# Misclassification probability in reactant screening: Cl₂ on germanium

## Result

A screening calculation compares two reactions of a reactant with a surface: a self-limiting one (index 1) and an etching one (index 2). Let $\Delta G_1$ and $\Delta G_2$ be their true free energies per reaction as written, and let

$$D=\Delta G_2-\Delta G_1 .$$

For $D>0$ the self-limiting reaction has the lower free energy and the correct label is "self-limiting"; for $D<0$ the correct label is "etching". The labels are thermodynamic and carry no statement about rates.

The computed free energies are $\Delta G_1+e_1$ and $\Delta G_2+e_2$. The errors are jointly Gaussian with zero means, standard deviations $s_1,s_2>0$ and correlation $r$. For $D\neq0$ and $s>0$, the computed gap has the wrong sign with probability

$$P=\Phi\!\left(-\frac{|D|}{s}\right),\qquad s^2=s_1^2+s_2^2-2r s_1s_2 ,$$

where $\Phi$ is the standard normal distribution function.

With $x=|D|/s$ and $\varphi(x)=e^{-x^2/2}/\sqrt{2\pi}$, the response to each parameter, the others being held fixed, is

$$\frac{\partial P}{\partial |D|}=-\frac{\varphi(x)}{s},\qquad \frac{\partial P}{\partial r}=-\varphi(x)\,x\,\frac{s_1s_2}{s^2},$$

$$\frac{\partial P}{\partial s_1}=\varphi(x)\,x\,\frac{s_1-r s_2}{s^2},\qquad \frac{\partial P}{\partial s_2}=\varphi(x)\,x\,\frac{s_2-r s_1}{s^2}.$$

A larger gap or a larger correlation lowers $P$. A slightly smaller error in one reaction lowers $P$ if that error exceeds $r$ times the other, and raises $P$ if it lies below that value.

## Reference case

The model assumes the reactions

$$\ast+\tfrac12\,\mathrm{Cl_2(g)}\rightarrow \mathrm{Cl}\ast \qquad (1)$$

$$\mathrm{Ge(s)}+\mathrm{Cl_2(g)}\rightarrow \mathrm{GeCl_2(g)} \qquad (2)$$

where $\ast$ is a bare site on the germanium surface. Coverage and surface structure are held fixed, and the gases are ideal. The gap $D$ is a difference of reaction free energies, not an electronic band gap.

The temperature is 500 K and the true gap is $D=$ 0.15 eV. The assumed error parameters are $s_1=$ 0.1 eV, $s_2=$ 0.2 eV and $r=$ 0.8. They give $s=$ 0.134 eV, $x=$ 1.12 and $P=$ 0.132. All probabilities below belong to this model.

## Question

How does $P$ respond to each of the following changes, made one at a time from the reference case?

1. The error $s_1$ of the self-limiting reaction is halved, with $s_2$ and $r$ fixed.
2. The error $s_2$ of the etching reaction is halved, with $s_1$ and $r$ fixed.
3. The correlation is removed, with $s_1$ and $s_2$ fixed.
4. The Cl₂ pressure is raised by a factor of 10.
5. The GeCl₂ partial pressure is lowered by a factor of 1000.
6. The computed energy of Cl₂ acquires an additional Gaussian error, independent of $e_1$ and $e_2$, with zero mean and an assumed standard deviation $s_c=$ 0.1 eV.

## Prediction by reasoning

The probability depends on the ratio $|D|/s$ and falls as this ratio grows. Each change therefore reduces to one question: does it alter the gap, or the spread of the error difference?

**1. Better self-limiting energy: $P$ rises.** At fixed $s_2$ and $r$, $s^2$ is a parabola in $s_1$ with its minimum at $s_1=r s_2=$ 0.160 eV. The reference value of $s_1$ already lies below the minimum, so halving it moves $s$ upwards. The error $e_1$ now cancels less of $e_2$.

The rise has a ceiling. Since $s^2-s_2^2=s_1(s_1-2r s_2)$ is negative for $0<s_1<2rs_2$, the spread stays below $s_2$. Hence $P$ stays below $\Phi(-|D|/s_2)=$ 0.227.

**2. Better etching energy: $P$ falls strongly.** As a function of $s_2$, the spread has its minimum at $r s_1=$ 0.0800 eV. Both the old and the new $s_2$ lie above it, so $s$ falls throughout the change. The halved $s_2$ equals $s_1$, and for equal errors

$$s^2=2(1-r)s_1^2 .$$

The variance drops to 0.222 of its reference value.

**3. Loss of correlation: $P$ rises.** The term $-2r s_1s_2$ disappears, and nothing else changes. The variance grows by a factor of 2.78, so the gap spans fewer standard deviations by the square root of this factor.

**4. More Cl₂: $P$ rises.** Reaction 2 consumes one Cl₂ and reaction 1 consumes half of one. A higher Cl₂ pressure lowers both free energies, but it lowers $\Delta G_2$ twice as much. The gap shrinks by $\tfrac12kT\ln$ 10 $=$ 0.0496 eV and remains positive.

For positive gaps $P$ is a convex function of $D$, so its tangent at the reference gap lies below it. The tangent gives a floor for the new probability, 0.211; the ceiling is $\tfrac12$.

**5. Less GeCl₂: $P$ rises to $\tfrac12$, then falls, and ends close to its starting value.** Removing product lowers $\Delta G_2$ and leaves $\Delta G_1$ unchanged. The gap vanishes when the partial pressure has been lowered by a factor of $e^{D/kT}=$ 32.5, where $D$ is the reference gap. As this point is approached from either side, $P$ tends to $\tfrac12$.

The full change shifts the gap by 0.298 eV, nearly twice its original size. The new gap is therefore negative and nearly as large in magnitude as the old one. The probability of error almost returns, but the correct label has changed from "self-limiting" to "etching".

**6. Worse Cl₂ energy: $P$ rises slightly, although the correlation rises too.** The additional error enters reaction 1 with weight $-\tfrac12$ and reaction 2 with weight $-1$. Half of it survives in the difference and adds $s_c^2/4$ to $s^2$, which is 0.139 of the reference variance.

The correlation grows from 0.8 to 0.840. $P$ rises nevertheless, because the variance of the difference grows by $s_c^2/4$. The rule that a larger $r$ lowers $P$ applies at fixed $s_1$ and $s_2$.

## Prediction by calculation

Each row uses $P=\Phi(-|D|/s)$ with the changed gap or spread. The last column is the ratio of the new probability to the reference probability.

| Case | $D$ (eV) | $s$ (eV) | $\lvert D\rvert/s$ | $P$ | Ratio |
|---|---|---|---|---|---|
| Reference | 0.15 | 0.134 | 1.12 | 0.132 | 1 |
| 1. $s_1$ halved | 0.15 | 0.163 | 0.921 | 0.178 | 1.35 |
| 2. $s_2$ halved | 0.15 | 0.0632 | 2.37 | 0.00885 | 0.0672 |
| 3. $r=0$ | 0.15 | 0.224 | 0.671 | 0.251 | 1.91 |
| 4. More Cl₂ | 0.100 | 0.134 | 0.748 | 0.227 | 1.72 |
| 5. Less GeCl₂ | −0.148 | 0.134 | 1.10 | 0.136 | 1.03 |
| 6. Cl₂ energy error | 0.15 | 0.143 | 1.05 | 0.147 | 1.12 |

The calculated signs agree with the reasoning in all six cases. In case 1 the probability stays below its ceiling, and in case 4 it lies above its floor. In case 2 it falls by more than a factor of ten. In case 5 it returns to within one part in twenty of the reference value. In case 6 the correlation rises from 0.8 to 0.840, while $P$ also rises.

Cases 1 and 2 give opposite answers to the same kind of improvement. For the reference values of $s_1$, $s_2$ and $r$, halving the larger error helps the classification, while halving the smaller one at fixed correlation harms it.

The plot below shows $P$ against $s_1$ for three correlations, with $D=$ 0.15 eV and $s_2=$ 0.2 eV held fixed; the two points mark the reference case and case 1. Without correlation $P$ rises with $s_1$ throughout, whereas for the two positive correlations it first falls to a minimum at $s_1=r s_2$. The reference point lies to the left of the minimum of its curve, so halving $s_1$ moves it up the curve.

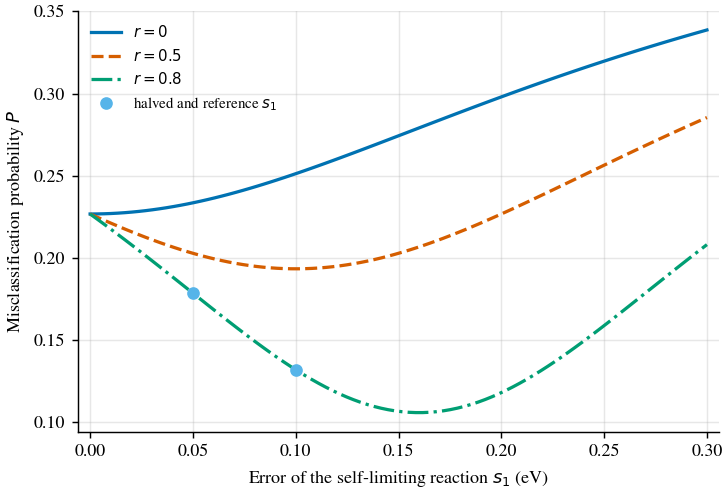

## Proofs

### The probability of a wrong sign

The computed gap is

$$d=(\Delta G_2+e_2)-(\Delta G_1+e_1)=D+\varepsilon,\qquad \varepsilon=e_2-e_1 .$$

A linear combination of jointly Gaussian variables is Gaussian. The mean of $\varepsilon$ is zero, and its variance is

$$\operatorname{Var}\varepsilon=\operatorname{Var}e_2+\operatorname{Var}e_1-2\operatorname{Cov}(e_1,e_2)=s_1^2+s_2^2-2r s_1s_2=s^2 .$$

For $D>0$ the sign is wrong if $\varepsilon<-D$, which has probability $\Phi(-D/s)$. For $D<0$ it is wrong if $\varepsilon>|D|$, which has probability $1-\Phi(|D|/s)=\Phi(-|D|/s)$. The event $d=0$ has probability zero because $s>0$. Both cases give the stated result.

The spread can also be written as

$$s^2=(s_1-s_2)^2+2(1-r)s_1s_2 .$$

Neither term is negative, so $s=0$ requires $s_1=s_2$ and $r=1$. The two errors are then equal with probability one, the computed gap equals $D$, and the probability of a wrong sign is zero for $D\ne0$.

### The responses

From $P=\Phi(-x)$ follows $dP=-\varphi(x)\,dx$. With $x=|D|/s$,

$$\frac{\partial x}{\partial |D|}=\frac1s,\qquad \frac{\partial x}{\partial s}=-\frac{x}{s},\qquad\text{so}\qquad \frac{\partial P}{\partial s}=\frac{\varphi(x)\,x}{s}.$$

Differentiating $s^2$ gives

$$\frac{\partial s}{\partial s_1}=\frac{s_1-r s_2}{s},\qquad \frac{\partial s}{\partial s_2}=\frac{s_2-r s_1}{s},\qquad \frac{\partial s}{\partial r}=-\frac{s_1s_2}{s}.$$

The chain rule yields the four stated derivatives. A second differentiation with respect to the gap gives

$$\frac{\partial^2P}{\partial |D|^2}=\frac{x\,\varphi(x)}{s^2}>0 ,$$

which is the convexity used in case 4.

### Why a smaller error can do harm

Completing the square gives

$$s^2=(s_1-r s_2)^2+(1-r^2)s_2^2 .$$

For $0<r<1$, the minimum over $s_1$ lies at $s_1=r s_2$ and has the value $s_2\sqrt{1-r^2}$. Below this point a further reduction of $s_1$ increases $s$.

The condition of fixed $r$ matters. Suppose instead that $e_1=e_1'+n$, where $n$ is independent of $e_1'$ and $e_2$. Then

$$s^2=\operatorname{Var}(e_2-e_1')+\operatorname{Var}n ,$$

and removing $n$ lowers $s$. This removal leaves the covariance $r s_1s_2$ unchanged. If it halved $s_1$, the new correlation would have to be

$$\frac{r s_1s_2}{(s_1/2)s_2}=2r ,$$

which exceeds 1 in the reference case and is impossible. Halving $s_1$ there must therefore reduce the covariance between the two errors, and with it their cancellation.

### The pressure shifts

The chemical potential of an ideal gas is $\mu=\mu^\circ(T)+kT\ln(p/p^\circ)$. Reaction 1 contributes $-\tfrac12\mu_{\mathrm{Cl_2}}$ to $\Delta G_1$, and reaction 2 contributes $\mu_{\mathrm{GeCl_2}}-\mu_{\mathrm{Cl_2}}$ to $\Delta G_2$. The pressure-dependent part of the gap is therefore

$$\mu_{\mathrm{GeCl_2}}-\tfrac12\mu_{\mathrm{Cl_2}} .$$

If the pressures are multiplied by $q_{\mathrm{GeCl_2}}$ and $q_{\mathrm{Cl_2}}$ at constant temperature, the gap changes by

$$\delta D=kT\ln q_{\mathrm{GeCl_2}}-\tfrac12kT\ln q_{\mathrm{Cl_2}} .$$

The same ideal-gas terms enter the true and the computed free energies. They cancel in $e_1$ and $e_2$, so $s$ does not change with pressure.

### The additional chlorine error

Let $c$ be the additional error in the computed energy of one Cl₂ molecule. The stoichiometry gives

$$e_1\rightarrow e_1-\tfrac12c,\qquad e_2\rightarrow e_2-c,\qquad \varepsilon\rightarrow\varepsilon-\tfrac12c .$$

Since $c$ is independent of $e_1$ and $e_2$, the new variance of the difference is $s^2+s_c^2/4$. The new correlation is

$$r'=\frac{r s_1s_2+s_c^2/2}{\sqrt{(s_1^2+s_c^2/4)(s_2^2+s_c^2)}} .$$

Inserting $r'$ and the two enlarged standard deviations into the formula for the spread gives the same variance, $s^2+s_c^2/4$.